# Slater screening rules and ionisation energies from total-energy differences

The exponent of a Slater orbital follows from an effective nuclear charge, and the same charges give a total energy for the whole atom. An ionisation energy is then the difference of two such totals, with the screening evaluated separately for atom and ion.

## 1. Premises and conventions

Formulas are in atomic units: energies in hartree (27.211 eV), lengths in bohr, exponents in inverse bohr. Half a hartree is 13.606 eV. The nucleus has charge $Z$ and is fixed, and the treatment is non-relativistic. The ionisation energy $I$ is the energy of the ion minus that of the atom, with the removed electron at rest at infinity and assigned zero energy.

**Groups.** The electrons are sorted into groups, from inside to outside:

$$(1s)\;(2s2p)\;(3s3p)\;(3d)\;(4s4p).$$

Group $g$ holds $N_g$ electrons, which share an exponent $\zeta_g$ and an effective quantum number $n_g$ (often written $n^*$). The notation $h<g$ means that $h$ lies inside $g$.

**Orbitals.** With $R=u/r$ as the radial function, each orbital has the nodeless form

$$u_g(r)=C_g\,r^{n_g}e^{-\zeta_g r},\qquad C_g^2=\frac{(2\zeta_g)^{2n_g+1}}{\Gamma(2n_g+1)},\qquad \int_0^\infty u_g^2\,dr=1. \tag{1}$$

**Radial operator.** The kinetic energy, including its angular part, is represented by

$$t_g=-\frac12\frac{d^2}{dr^2}+\frac{n_g(n_g-1)}{2r^2}. \tag{2}$$

For $1s$, $2p$ and $3d$, with $n_g=1,2,3$, the product $n_g(n_g-1)$ equals $l(l+1)$, so $t_g$ is the true radial kinetic operator. For the other orbitals the second term is a model barrier.

**Repulsion.** The many-electron function is a product of orbitals with fixed angular parts. Its mean electron repulsion is called $W(\zeta_1,\zeta_2,\dots)$.

**Screening rules.** Slater's rules prescribe a screening constant for an electron in group $g$:

$$s_g=a_{gg}(N_g-1)+\sum_{h<g}a_{gh}N_h. \tag{3}$$

The decimal constants below are assumed parameters of the model.

| Screened electron | Screening electron | $a_{gh}$ |
|---|---|---|
| $1s$ | the other $1s$ | 0.30 |
| any other group | same group | 0.35 |
| $s$ or $p$, shell $n$ | shell $n-1$ | 0.85 |
| $s$ or $p$, shell $n$ | shells below $n-1$ | 1 |
| $d$ | every inner group | 1 |
| any | outer groups | 0 |

The effective quantum numbers are $n_g=1,2,3$ for shells 1 to 3, and the assumed value 3.7 for shell 4.

## 2. The exponent from an effective charge

Let an electron of group $g$ move in the potential $-(Z-s_g)/r$. Differentiating equation (1) twice gives

$$u_g''=\left[\frac{n_g(n_g-1)}{r^2}-\frac{2n_g\zeta_g}{r}+\zeta_g^2\right]u_g .$$

Multiply by $-\tfrac12$ and move the first two terms on the right to the left:

$$\left[t_g-\frac{n_g\zeta_g}{r}\right]u_g=-\frac{\zeta_g^2}{2}\,u_g. \tag{4}$$

The Coulomb term matches the assumed potential when $n_g\zeta_g=Z-s_g$. Therefore

$$\boxed{\;\zeta_g=\frac{Z-s_g}{n_g},\qquad \varepsilon_g=-\frac{\zeta_g^2}{2}=-\frac{(Z-s_g)^2}{2n_g^2}\;} \tag{5}$$

The orbital decays at infinity when $Z>s_g$, which is assumed for each occupied group.

## 3. Why the one-electron terms add up to a total energy

A sum of one-electron energies can count the repulsion between two electrons twice. The following steps show that the present sum counts it once.

**Mean values.** From the integral $\int_0^\infty r^{k}e^{-2\zeta r}dr=\Gamma(k+1)/(2\zeta)^{k+1}$,

$$\left\langle\frac1r\right\rangle_g=\frac{\Gamma(2n_g)}{\Gamma(2n_g+1)}\,2\zeta_g=\frac{\zeta_g}{n_g}. \tag{6}$$

The mean value of equation (4) then gives

$$\langle t_g\rangle=-\frac{\zeta_g^2}{2}+n_g\zeta_g\cdot\frac{\zeta_g}{n_g}=\frac{\zeta_g^2}{2}. \tag{7}$$

Equations (6) and (7) hold for any positive exponent. The energy of the product function is therefore

$$E=\sum_g N_g\left(\frac{\zeta_g^2}{2}-\frac{Z\zeta_g}{n_g}\right)+W. \tag{8}$$

**Scaling of the repulsion.** Multiplying all exponents by $\lambda$ shrinks all distances by $1/\lambda$ and leaves the shape of the product function unchanged. Since the repulsion varies as an inverse distance, $W(\lambda\zeta_1,\lambda\zeta_2,\dots)=\lambda W(\zeta_1,\zeta_2,\dots)$. Differentiation with respect to $\lambda$ at $\lambda=1$ gives Euler's relation

$$W=\sum_g\zeta_g\frac{\partial W}{\partial\zeta_g}. \tag{9}$$

**Stationary exponents.** Setting $\partial E/\partial\zeta_g=0$ in equation (8) yields

$$\zeta_g=\frac{Z-s_g}{n_g},\qquad s_g\equiv\frac{n_g}{N_g}\frac{\partial W}{\partial\zeta_g}. \tag{10}$$

This has the form of equation (5), and it identifies the screening constant as a derivative of the repulsion. Inserting it into equation (9) gives

$$W=\sum_gN_g\frac{s_g\zeta_g}{n_g}.$$

The right side is the mean value of $s_g/r$ summed over the electrons. The screening terms in the effective potentials thus contain the whole repulsion, counted once. Equation (8) becomes

$$E=\sum_gN_g\left(\frac{\zeta_g^2}{2}-\frac{(Z-s_g)\zeta_g}{n_g}\right)=\sum_gN_g\left(\frac{\zeta_g^2}{2}-\zeta_g^2\right)=-\frac12\sum_gN_g\zeta_g^2. \tag{11}$$

**Inserting the rules.** Slater's rules replace the derivatives in equation (10) by the constants of equation (3), which depend on the occupations. This replacement is a model premise. It turns the energy into a quadratic function of the exponents, in which the square can be completed:

$$E=\sum_g\frac{N_g}{2}\left[\left(\zeta_g-\frac{Z-s_g}{n_g}\right)^2-\left(\frac{Z-s_g}{n_g}\right)^2\right].$$

The first square vanishes at the exponents of equation (5), so these give the minimum:

$$\boxed{\;E=-\frac12\sum_gN_g\frac{(Z-s_g)^2}{n_g^2}\;} \tag{12}$$

In electronvolts the prefactor $\tfrac12$ becomes 13.606 eV, and the sum runs over all electrons.

## 4. The 1s constant from a variational calculation

For two $1s$ electrons, $W$ can be worked out. Each electron has the density $\rho(r)=(\zeta^3/\pi)e^{-2\zeta r}$. The potential energy of a unit charge in this cloud has a part from inside $r$ and a part from outside:

$$V(r)=\frac1r\int_0^r4\zeta^3x^2e^{-2\zeta x}dx+\int_r^\infty4\zeta^3x\,e^{-2\zeta x}dx.$$

The two parts are

$$\frac1r\left[1-(1+2\zeta r+2\zeta^2r^2)e^{-2\zeta r}\right]\quad\text{and}\quad(\zeta+2\zeta^2r)e^{-2\zeta r}.$$

Their sum is

$$V(r)=\frac1r\left[1-(1+\zeta r)e^{-2\zeta r}\right].$$

Averaging $V$ over the density of the second electron gives

$$W=4\zeta^3\int_0^\infty\left[r\,e^{-2\zeta r}-(r+\zeta r^2)e^{-4\zeta r}\right]dr
=4\zeta^3\left[\frac1{4\zeta^2}-\frac1{16\zeta^2}-\frac1{32\zeta^2}\right]=\frac{5\zeta}{8}.$$

With $n=1$ and $N=2$, equation (8) reads

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta. \tag{13}$$

Its derivative vanishes at $\zeta=Z-\tfrac5{16}$, and its second derivative is 2, so this point is the minimum:

$$s_{1s}=\frac5{16},\qquad E_{\min}=-\left(Z-\frac5{16}\right)^2. \tag{14}$$

The value $\tfrac5{16}$ is 0.3125, while the rule has 0.30. Two consequences of this difference have to be kept apart.

- **The rule's exponent in the variational energy.** Equation (13) can be written as $E(\zeta)=E_{\min}+(\zeta-Z+\tfrac5{16})^2$. Using $\zeta=Z-a_{1s}$ therefore raises the energy by $(\tfrac5{16}-a_{1s})^2$, which is 4.25 meV for every $Z$.
- **The rule's constant in the sum formula.** Equation (12) gives $-(Z-a_{1s})^2$, which lies below $E_{\min}$ by $(\tfrac5{16}-a_{1s})(2Z-a_{1s}-\tfrac5{16})$. For Li⁺, with $Z=3$, this is 1.83 eV.

The second result shows that equation (12), with the constants of the rules, is a model energy. It is not the mean value of the two-electron Hamiltonian in any function of the family, since the family's lowest mean value is $E_{\min}$.

## 5. The ionisation energy

Remove one electron from group $k$. Equation (3) shows what happens to each screening constant:

- Groups inside $k$ keep their constants, because outer electrons do not screen them.
- The $N_k-1$ electrons left in $k$ lose one partner, so $s_k$ falls by $a_{kk}$.
- In each group outside $k$, the constant $s_g$ falls by $a_{gk}$.

The exponents of the ion follow from equation (5):

$$\zeta_k'=\zeta_k+\frac{a_{kk}}{n_k},\qquad \zeta_g'=\zeta_g+\frac{a_{gk}}{n_g}\quad(g>k). \tag{15}$$

Now subtract the two totals from equation (12). The contributions of the groups inside $k$ cancel, which leaves

$$I_k=\frac12\left[N_k\zeta_k^2-(N_k-1)\zeta_k'^2\right]+\frac12\sum_{g>k}N_g\left(\zeta_g^2-\zeta_g'^2\right).$$

Inserting equation (15) and expanding the squares gives

$$\boxed{\;I_k=\frac{\zeta_k^2}{2}-(N_k-1)\left[\frac{a_{kk}\zeta_k}{n_k}+\frac{a_{kk}^2}{2n_k^2}\right]-\sum_{g>k}N_g\left[\frac{a_{gk}\zeta_g}{n_g}+\frac{a_{gk}^2}{2n_g^2}\right]\;} \tag{16}$$

The first term is the result for unchanged screening. The second is the energy gained by the remaining electrons of the same group, and the third is the gain of the outer groups. Both brackets are positive for positive $a$ and $\zeta$. Recomputing the screening therefore lowers $I_k$ below $\zeta_k^2/2$ whenever at least one remaining electron was screened by the one removed.

**Check with two electrons.** Set $N_k=2$, $n_k=1$, $a_{kk}=\tfrac5{16}$ and $\zeta_k=Z-\tfrac5{16}$. Equation (16) becomes

$$I=\frac{Z^2}{2}-\frac58Z+\frac{25}{256}=\left(Z-\frac5{16}\right)^2-\frac{Z^2}{2}.$$

This is the one-electron energy $-Z^2/2$ minus the variational energy of equation (14), as required.

## 6. Illustration: iron 3d and 4s

Take a minimal-basis model of an iron impurity in silicon, in which the iron orbitals are those of an isolated neutral atom. The atomic number is 26. The assumed configuration is $1s^2\,2s^22p^6\,3s^23p^6\,3d^6\,4s^2$.

**Exponents.** A $3d$ electron is screened by five other $3d$ electrons and by 18 inner electrons, each of which counts fully:

$$s_{3d}=5a_{\text{same}}+18.$$

A $4s$ electron is screened by one partner, by the 14 electrons of shell 3 and by the 10 electrons of shells 1 and 2:

$$s_{4s}=a_{\text{same}}+14a_{\text{in}}+10.$$

Here $a_{\text{same}}$ = 0.35 and $a_{\text{in}}$ = 0.85. The function $u_g$ has its maximum where $n_g/r=\zeta_g$, that is, at $r=n_g/\zeta_g$.

| Orbital | $s$ | $Z-s$ | $\zeta$ (1/bohr) | Maximum of $u$ (Å) |
|---|---|---|---|---|
| $3d$ | 19.75 | 6.25 | 2.083 | 0.76 |
| $4s$ | 22.25 | 3.75 | 1.014 | 1.93 |

**Exponents of the ions.** Removing a $4s$ electron leaves the $3d$ exponent unchanged and raises the $4s$ exponent to 1.108. Removing a $3d$ electron raises the $3d$ exponent to 2.200 and the $4s$ exponent to 1.243, all in inverse bohr.

**Ionisation energies.** The terms of equation (16), in eV and rounded separately, are:

| Electron removed | Unchanged screening | Gain in same group | Gain in outer group | $I$ |
|---|---|---|---|---|
| $4s$ | 13.98 | 2.73 | 0 | 11.25 |
| $3d$ | 59.05 | 34.00 | 14.11 | 10.95 |

The same energies follow from the totals. The $3d$ and $4s$ groups together contribute -382.27 eV in the atom, -371.02 eV in the ion $3d^6\,4s^1$ and -371.32 eV in the ion $3d^5\,4s^2$. The inner groups contribute equally to all three and cancel.

With unchanged screening, the $3d$ electron appears to be the more strongly bound. The total-energy differences reverse this order: in the model, removing a $3d$ electron costs 0.30 eV less than removing a $4s$ electron. The larger exponent therefore does not identify the electron that is harder to remove. These energies belong to the model with its assumed constants and configuration.

The two ionisation energies cross at $n_{4s}$ = 3.72, just above the assumed value 3.7, so a slightly larger effective quantum number would make the $4s$ electron the easier one to remove. The curves show $I$ from equation (16) for both removals as a function of $n_{4s}$, with $Z$ = 26, the configuration and the screening constants held fixed.

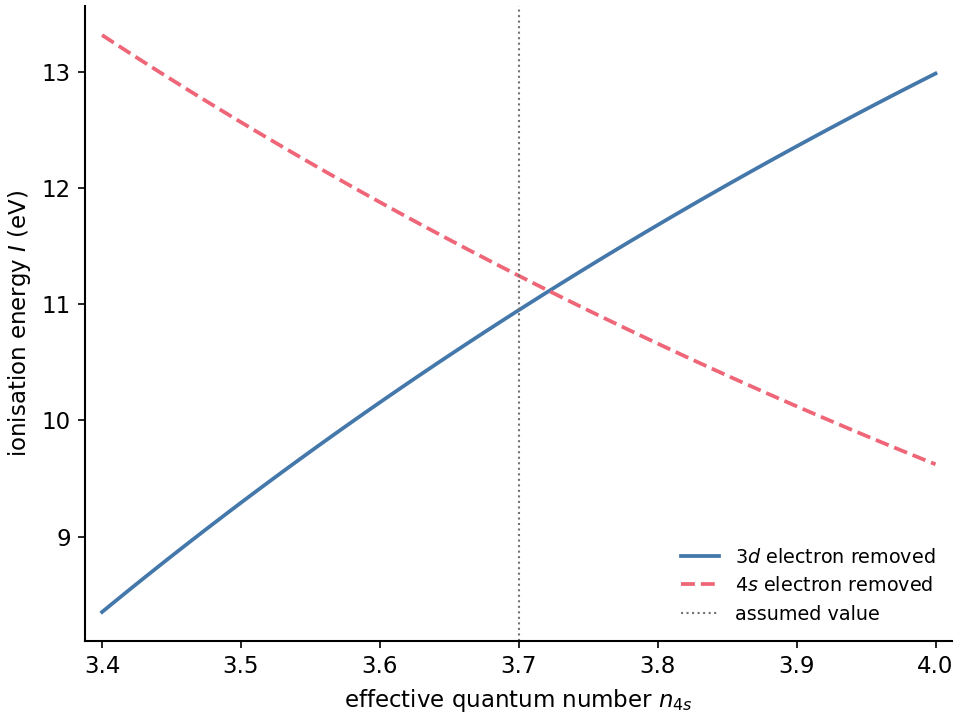

